# Two ways to link the same six donors

A metal atom sits at the centre of an ideal octahedron. It holds two identical ligands X and two identical, achiral chelates, each binding through unlike donors A and B on neighbouring sites. Ring puckering is ignored: only the donor sites and the links count.

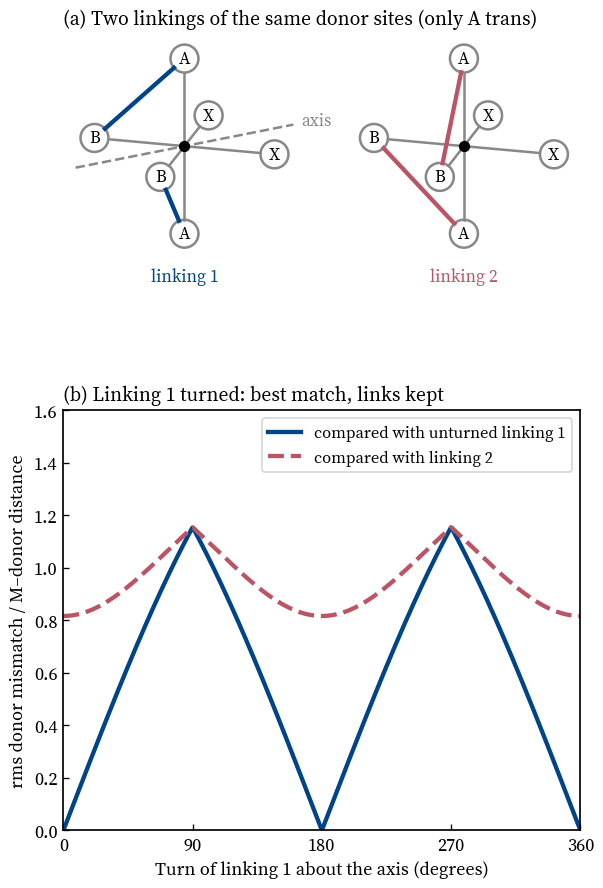

Panel (b) is pure geometry. Linking 1 is turned about the dashed axis and laid over a fixed reference. Each chelate is matched with a whole chelate, A to A and B to B, and each X with an X. Of all such matchings, the one with the smallest root-mean-square (rms) distance over the six donors is plotted, in units of the metal–donor distance.

## 1. What happens to the blue links where the solid curve touches zero in the middle of the plot?

The complex has made a half-turn and cannot be told from its starting position. Follow the upper blue link in panel (a). Its A goes from top to bottom, and its B goes from the left site to the front one. The link therefore lands exactly where the lower blue link was, while the lower one takes its place. The two X ligands also change places.

The half-turn is thus a symmetry of the complex: it exchanges the chelates without breaking either.

## 2. At zero turn, the lettered sites of the two drawings coincide. Which donors cause the mismatch in the dashed curve?

Read the height of the dashed curve at its left end, square it and multiply by six. This gives the sum of the squared distances, and it comes out close to 4.

Now look for donors that can supply this sum. The chelate with A at the top has its B on the left in linking 1, but in front in linking 2. If the A donors are matched in place, both B donors miss by the distance between neighbouring sites, $\sqrt2$. The sum is

$$2\times(\sqrt2)^2=4 .$$

The other choice matches the B donors in place and makes each A miss by the full distance across the metal, 2. That would give $2\times2^2=8$, so it loses. The mismatch at zero turn comes entirely from the B donors, although every B site is occupied by a B in both drawings.

## 3. The plot explores only one axis. How can it show that no rotation whatever turns linking 1 into linking 2?

Any successful rotation must put the two X ligands back on the two X sites. There are only two ways to do this.

- Each X returns to its own site. Two directions at right angles are then fixed, so the rotation is no turn at all.
- The X ligands change places. The only rotation that does this and keeps the pair of sites is the half-turn about the line midway between them, which is the dashed axis.

Both candidates lie on the plot, and at both the dashed curve stands well above zero. No rotation is left to try.

A reflection does succeed. The plane through the metal, the B donors and the X ligands leaves those donors in place and exchanges top with bottom, turning the blue links into the red ones. The two linkings are therefore enantiomers.

## 4. Suppose the links are cut, so that A and B become separate ligands. Where does the dashed curve go, and at which turns does it not move?

It drops onto the solid curve. Without links, the A donors and the B donors can choose their matches independently, and the two references become the same set of lettered sites. The vertical gap between the curves is the extra mismatch imposed by keeping the links.

The gap closes at the sharp peaks. After a quarter-turn, each donor is equally far from both sites of its own kind: $\sqrt2$ for an A, 1 for a B or an X. Exchanging matches then costs nothing, so the links impose no penalty. The common height is

$$\sqrt{\frac{2\times2+2\times1+2\times1}{6}}=\sqrt{\frac{8}{6}}\approx1.15 .$$

Elsewhere the links matter. Cutting them makes the two enantiomers identical, so the handedness of this isomer lies in how its donors are connected, not in where they sit.

## 5. This donor pattern has 24 arrangements in a fixed frame, and an octahedron has 24 rotations. Why does it not give just one stereoisomer?

The 24 arrangements arise because the neighbouring X pair can be placed in 12 ways. Each placement fixes the A and B sites, and each allows two linkings.

Dividing 24 arrangements by 24 rotations gives 1, but this assumes that every rotation produces a new orientation. Count the zeros of the solid curve, taking 0° and 360° as the same position. There are two, and the argument about the X ligands shows that no other axis adds more. Each orientation is therefore reached by two rotations, and linking 1 has only

$$\frac{24}{2}=12$$

distinct orientations. The dashed curve says that none of these is an orientation of linking 2, which has 12 of its own. The 24 arrangements split into two separate sets, one for each enantiomer.

The solid curve thus gives the size of each set, and the dashed curve keeps the sets apart.